\section{Subthreshold swing of a NAND cell seen from the control gate}

\subsection{Problem}

A model NAND cell has a p-type semiconductor body at zero potential, a tunnel oxide, a conducting floating gate, an interpoly dielectric and a control gate. The control-gate voltage $V_{CG}$ is swept while the cell conducts a subthreshold electron current $I$. The swing seen from the control gate is
\begin{equation}
S_{CG}=\frac{dV_{CG}}{d\log_{10}I}. \label{eq:def}
\end{equation}
The data are listed below. Entries marked ``assumed'' are parameters of the model, so the results that rest on them belong to this model cell.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Value & Status\\
\hline
Temperature $T$ & 358 K & given\\
Tunnel-oxide thickness $t_{ox}$ & 7 nm & given\\
Channel width $W$ & 40 nm & assumed\\
Channel length $L$ & 40 nm & assumed\\
Relative permittivity of both dielectrics, $\kappa_{ox}$ & 3.9 & assumed\\
Relative permittivity of the body, $\kappa_s$ & 11.7 & assumed\\
Acceptor density $N_A$ & 5 × 10¹⁷ cm$^{-3}$ & assumed\\
Surface potential at the reference current, $\psi_0$ & 0.7 V & assumed\\
Interpoly thickness $t_{PP}$ & 12 nm & assumed\\
Interpoly area divided by channel area, $r$ & 3 & assumed\\
Parasitic capacitance $C_p$ & 3 aF & assumed\\
\hline
\end{tabular}
\end{center}

The model rests on the following premises and conventions.
\begin{enumerate}
\item The elementary charge $q$ is positive. The surface potential $\psi_s$ is the potential at the semiconductor surface relative to the neutral body. It is positive in depletion and uniform over the channel area $A=WL$.
\item The body is uniformly doped and described by the one-dimensional depletion approximation. The electron charge of the channel is left out of the charge balance, which is the premise of weak inversion.
\item The dielectrics contain no charge and act as parallel-plate capacitors. The floating gate keeps a constant charge $Q$ during the sweep.
\item $C_p$ joins the floating gate to electrodes at constant potentials. Their capacitance-weighted mean potential is $V_p$. Contact potentials across $C_p$ and the interpoly capacitor are constants absorbed in $V_p$ and in the zero of $V_{CG}$.
\item The unselected cells of the string drop no voltage, and the source and drain potentials of the selected cell are constant. Its current is
\begin{equation}
I=I_0\exp\!\left(\frac{q\psi_s}{kT}\right), \label{eq:current}
\end{equation}
with $I_0$ independent of $\psi_s$.
\end{enumerate}

All capacitances below are those of the whole cell, in farads, and not capacitances per unit area.

\begin{enumerate}
\item[(a)] Derive $S_{CG}$ in terms of the tunnel-oxide capacitance $C_{ox}$, the depletion capacitance $C_d$, the interpoly capacitance $C_{PP}$ and $C_p$.
\item[(b)] Evaluate the swing at the reference current, and separate the contributions to it.
\item[(c)] Compare the result with the swing at the floating gate divided by the coupling ratio $\alpha=C_{PP}/(C_{PP}+C_p+C_{ox})$.
\item[(d)] Find the shift of the control-gate voltage at the reference current when 20 electrons are added to the floating gate, and state what happens to the swing at that current.
\item[(e)] Find the reduction of $V_{CG}$ that lowers the current by 3 decades from its reference value, with the variation of $C_d$ included.
\item[(f)] Find the interpoly thickness that gives a swing of 140 mV per decade at the reference current, with all other data unchanged.
\end{enumerate}

\subsection{Solution}

\paragraph{(a) Derivation.}
Let the depletion region have width $W_d$ and let $x$ be the depth below the surface. With $\varepsilon_s=\kappa_s\varepsilon_0$, Gauss's law gives the field $qN_A(W_d-x)/\varepsilon_s$, directed into the body. Its integral over the depletion region is the surface potential:
\begin{equation}
\psi_s=\int_0^{W_d}\frac{qN_A(W_d-x)}{\varepsilon_s}\,dx
=\frac{qN_AW_d^2}{2\varepsilon_s}. \label{eq:psi}
\end{equation}
The magnitude of the acceptor charge is therefore
\begin{equation}
Q_d=qN_AAW_d=A\sqrt{2\varepsilon_sqN_A\psi_s}, \label{eq:qd}
\end{equation}
and its derivative defines the depletion capacitance,
\begin{equation}
C_d=\frac{dQ_d}{d\psi_s}
=A\sqrt{\frac{\varepsilon_sqN_A}{2\psi_s}}
=\frac{\varepsilon_sA}{W_d}. \label{eq:cd}
\end{equation}

The charge on the lower face of the floating gate balances the acceptor charge. If $\phi$ denotes the constant contact potential between floating gate and body,
\begin{equation}
C_{ox}(V_{FG}-\phi-\psi_s)=Q_d. \label{eq:lower}
\end{equation}
Solved for the floating-gate potential, this reads
\begin{equation}
V_{FG}=\phi+\psi_s+\frac{Q_d}{C_{ox}}. \label{eq:vfg}
\end{equation}
Differentiation gives the body factor
\begin{equation}
m=\frac{dV_{FG}}{d\psi_s}=1+\frac{C_d}{C_{ox}}. \label{eq:m}
\end{equation}

The total charge on the floating gate is the sum of the charges facing the control gate, the fixed electrodes and the channel:
\begin{equation}
Q=C_{PP}(V_{FG}-V_{CG})+C_p(V_{FG}-V_p)+Q_d. \label{eq:balance}
\end{equation}
The control-gate voltage follows as
\begin{equation}
V_{CG}=V_{FG}+\frac{C_p(V_{FG}-V_p)+Q_d-Q}{C_{PP}}. \label{eq:vcg}
\end{equation}
Since $Q$, $V_p$ and the capacitances $C_{PP}$, $C_p$ are constant, differentiation with respect to $\psi_s$ gives
\begin{equation}
\frac{dV_{CG}}{d\psi_s}=m+\frac{mC_p+C_d}{C_{PP}}. \label{eq:slope}
\end{equation}

From Eq.~(\ref{eq:current}), $\log_{10}I$ changes by one when $\psi_s$ changes by
\begin{equation}
S_0=\ln(10)\,\frac{kT}{q}. \label{eq:s0}
\end{equation}
Thus $d\psi_s/d\log_{10}I=S_0$, and the chain rule yields
\begin{equation}
S_{CG}=\ln(10)\,\frac{kT}{q}
\left[m+\frac{mC_p+C_d}{C_{PP}}\right]. \label{eq:result}
\end{equation}
The bracket is dimensionless and $kT/q$ is a voltage, so $S_{CG}$ is a voltage per decade.

The small-signal node equations provide a second route to the same bracket. At the floating gate and at the semiconductor surface, charge conservation requires
\begin{equation}
\begin{pmatrix}
C_{PP}+C_p+C_{ox} & -C_{ox}\\
-C_{ox} & C_{ox}+C_d
\end{pmatrix}
\begin{pmatrix}dV_{FG}\\ d\psi_s\end{pmatrix}
=
\begin{pmatrix}C_{PP}\,dV_{CG}\\ 0\end{pmatrix}. \label{eq:matrix}
\end{equation}
Cramer's rule gives
\begin{equation}
\frac{dV_{CG}}{d\psi_s}
=\frac{(C_{PP}+C_p)(C_{ox}+C_d)+C_{ox}C_d}{C_{PP}C_{ox}}. \label{eq:cramer}
\end{equation}
Division of each term by $C_{PP}C_{ox}$ and use of $m=(C_{ox}+C_d)/C_{ox}$ reproduce Eq.~(\ref{eq:slope}).

\paragraph{(b) Numerical value.}
The channel area is $A=1600\ \mathrm{nm^2}$. In the units used here, $\varepsilon_0=8.854\ \mathrm{aF/\mu m}$. The tunnel-oxide capacitance is
\begin{equation}
C_{ox}=\frac{\kappa_{ox}\varepsilon_0A}{t_{ox}}
=7.893\ \mathrm{aF}. \label{eq:coxnum}
\end{equation}
At $\psi_s=\psi_0$, Eq.~(\ref{eq:psi}) gives the depletion width
\begin{equation}
W_d=\sqrt{\frac{2\kappa_s\varepsilon_0\psi_0}{qN_A}}
=42.55\ \mathrm{nm}. \label{eq:wdnum}
\end{equation}
Under the root the units are $(\mathrm{F/m})\,\mathrm{V}/(\mathrm{C/m^3})=\mathrm{m^2}$, because $\mathrm{F\,V}=\mathrm{C}$. The other two capacitances are
\begin{equation}
C_d=\frac{\kappa_s\varepsilon_0A}{W_d}
=3.896\ \mathrm{aF},\qquad
C_{PP}=\frac{\kappa_{ox}\varepsilon_0rA}{t_{PP}}
=13.81\ \mathrm{aF}. \label{eq:cnum}
\end{equation}

The body factor is
\begin{equation}
m=1+\frac{3.896\ \mathrm{aF}}{7.893\ \mathrm{aF}}
=1.494. \label{eq:mnum}
\end{equation}
The thermal voltage is $kT/q=30.85\ \mathrm{mV}$, hence $S_0=71.03$ mV per decade. The bracket in Eq.~(\ref{eq:result}) becomes
\begin{equation}
1.494+\frac{1.494\times 3\ \mathrm{aF}+3.896\ \mathrm{aF}}
{13.81\ \mathrm{aF}}
=2.100, \label{eq:bracket}
\end{equation}
and the swing is
\begin{equation}
S_{CG}=71.03\ \mathrm{mV}\times 2.100
=149.2\ \mathrm{mV\ per\ decade}. \label{eq:snum}
\end{equation}

The three terms of Eq.~(\ref{eq:result}) have separate meanings. The first, $S_0m=106.1$ mV per decade, is the swing $S_{FG}$ measured at the floating gate. The second, $S_0mC_p/C_{PP}=23.0$ mV per decade, supplies the charge on the parasitic capacitor. The third, $S_0C_d/C_{PP}=20.0$ mV per decade, supplies the floating-gate charge that balances the added acceptor charge.

\paragraph{(c) Comparison with the coupling ratio.}
The ratio $\alpha$ is the derivative $dV_{FG}/dV_{CG}$ at constant $\psi_s$, as the first row of Eq.~(\ref{eq:matrix}) shows for $d\psi_s=0$. For the model cell $\alpha=0.5591$, and division of the floating-gate swing by it gives
\begin{equation}
\frac{S_{FG}}{\alpha}
=\frac{106.1\ \mathrm{mV}}{0.5591}
=189.8\ \mathrm{mV\ per\ decade}. \label{eq:naive}
\end{equation}
This exceeds $S_{CG}$. The surface potential rises during the subthreshold sweep, so the voltage across $C_{ox}$ changes by less than $dV_{FG}$. The floating gate sees $C_{ox}$ in series with $C_d$:
\begin{equation}
C_s=\frac{C_{ox}C_d}{C_{ox}+C_d}=\frac{C_d}{m}
=2.608\ \mathrm{aF}. \label{eq:series}
\end{equation}
Equation~(\ref{eq:result}) can accordingly be written as
\begin{equation}
S_{CG}=S_{FG}\,\frac{C_{PP}+C_p+C_s}{C_{PP}}. \label{eq:alt}
\end{equation}
The replacement of $C_s$ by $C_{ox}$ overestimates the swing by
\begin{equation}
\frac{S_{FG}}{\alpha}-S_{CG}
=S_0m\,\frac{C_{ox}-C_d/m}{C_{PP}}
=S_0\frac{C_{ox}}{C_{PP}}
=40.6\ \mathrm{mV\ per\ decade}. \label{eq:diff}
\end{equation}
The second equality follows from $mC_{ox}-C_d=C_{ox}$.

\paragraph{(d) Added electrons.}
The reference current fixes $\psi_s=\psi_0$ through Eq.~(\ref{eq:current}). Equations~(\ref{eq:qd}) and (\ref{eq:vfg}) then fix $Q_d$ and $V_{FG}$. In Eq.~(\ref{eq:vcg}) a change of stored charge $\Delta Q$ therefore shifts the control-gate voltage by $-\Delta Q/C_{PP}$. For $n=20$ added electrons, $\Delta Q=-nq$ and
\begin{equation}
\Delta V_{CG}=\frac{nq}{C_{PP}}
=232.0\ \mathrm{mV}. \label{eq:shift}
\end{equation}
The shift is positive: the control gate must compensate the added negative charge. Of the capacitances in Eq.~(\ref{eq:result}), $C_{ox}$, $C_{PP}$ and $C_p$ are constants and $C_d$ is fixed by $\psi_s$ through Eq.~(\ref{eq:cd}). None of them depends on $Q$, so the swing at the reference current stays at 149.2 mV per decade. Two cells that differ in $Q$ alone have the same curve of $\log_{10}I$ against $V_{CG}$, displaced along the voltage axis.

\paragraph{(e) A sweep over several decades.}
A reduction of the current by $N=3$ decades lowers the surface potential to
\begin{equation}
\psi_1=\psi_0-NS_0=0.4869\ \mathrm{V}. \label{eq:psi1}
\end{equation}
Equation~(\ref{eq:cd}) shows that $C_d$ grows as $\psi_s$ falls, so the local swing changes along the sweep. The mean depletion capacitance over the interval is the change of charge divided by the change of potential:
\begin{equation}
\bar C_d=\frac{Q_d(\psi_0)-Q_d(\psi_1)}{\psi_0-\psi_1}
=C_d(\psi_0)\,\frac{2\sqrt{\psi_0}}{\sqrt{\psi_0}+\sqrt{\psi_1}}
=4.248\ \mathrm{aF}. \label{eq:cbar}
\end{equation}
The second form uses $\psi_0-\psi_1=(\sqrt{\psi_0}-\sqrt{\psi_1})(\sqrt{\psi_0}+\sqrt{\psi_1})$.

The slope in Eq.~(\ref{eq:slope}) is linear in $C_d$ once $m$ is written out. Its mean over $\psi_s$ is therefore obtained by putting $\bar C_d$ in place of $C_d$. With $\bar m=1+\bar C_d/C_{ox}=1.538$, the mean swing is
\begin{equation}
\bar S=S_0\left[\bar m+\frac{\bar mC_p+\bar C_d}{C_{PP}}\right]
=154.8\ \mathrm{mV\ per\ decade}. \label{eq:sbar}
\end{equation}
The required reduction of the control-gate voltage is
\begin{equation}
N\bar S=464.5\ \mathrm{mV}. \label{eq:sweep}
\end{equation}
The local swing at the reference current would give $NS_{CG}=447.5\ \mathrm{mV}$. The difference of 17.0 mV comes from the growth of $C_d$ along the sweep.

\paragraph{(f) Interpoly thickness for a target swing.}
Let the target be $S_t=140$ mV per decade. Equation~(\ref{eq:result}), solved for the interpoly capacitance, gives
\begin{equation}
C_{PP}^{*}=\frac{mC_p+C_d}{S_t/S_0-m}. \label{eq:design}
\end{equation}
A positive capacitance requires $S_t>mS_0=S_{FG}$. The condition holds here, since $S_{FG}=106.1$ mV per decade. The result is
\begin{equation}
C_{PP}^{*}=\frac{8.376\ \mathrm{aF}}{0.4773}
=17.55\ \mathrm{aF}. \label{eq:designnum}
\end{equation}
At fixed area and permittivity the thickness is inversely proportional to the capacitance, so
\begin{equation}
t_{PP}^{*}=\frac{\kappa_{ox}\varepsilon_0rA}{C_{PP}^{*}}
=9.45\ \mathrm{nm}. \label{eq:thickness}
\end{equation}
The interpoly dielectric of the model cell must be thinned from 12 nm to this value. As $C_{PP}$ tends to infinity, the second and third contributions in part (b) vanish and $S_{CG}$ approaches $S_{FG}$. Further reduction of the swing at the same temperature and surface potential then requires a smaller ratio $C_d/C_{ox}$.

The full swing $S_{CG}$ is compared with the estimate $S_{FG}/\alpha$ and the floating-gate swing $S_{FG}$ as the interpoly thickness varies, at the reference current with $T=358$ K, $t_{ox}=7$ nm, $C_p=3$ aF and all other data unchanged. The estimate rises more steeply than $S_{CG}$, so its error grows with $t_{PP}$, while both approach $S_{FG}$ for a thin dielectric. The full result meets the target of 140 mV per decade at 9.45 nm, whereas the estimate would demand a considerably thinner dielectric.

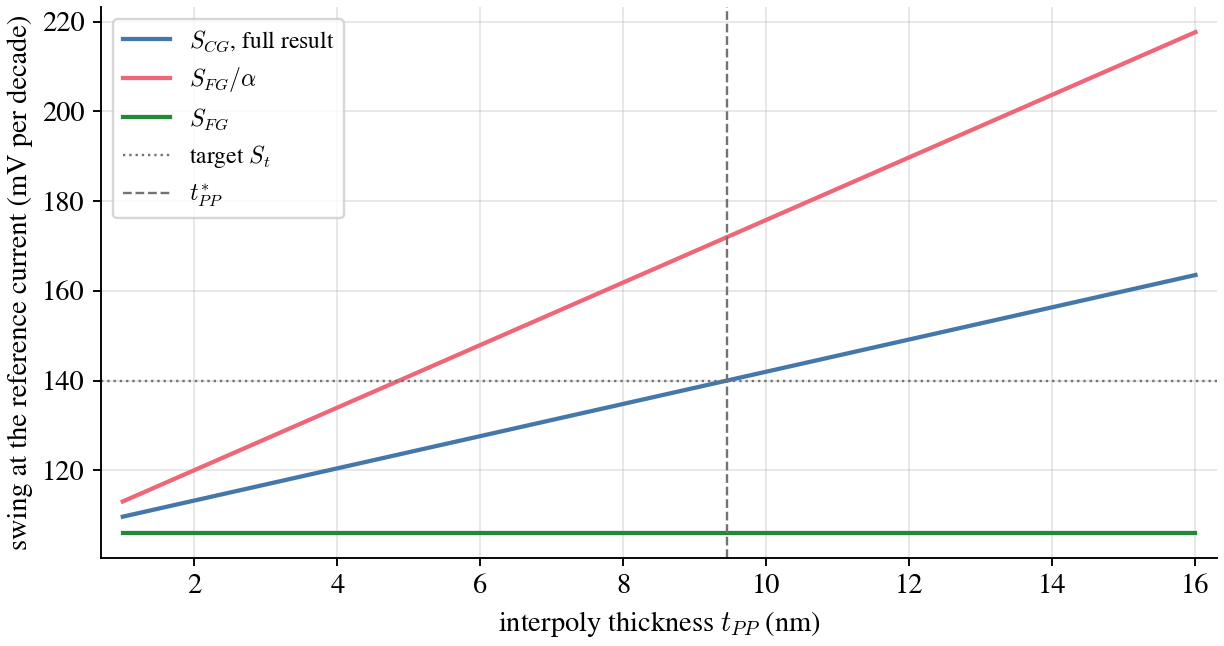

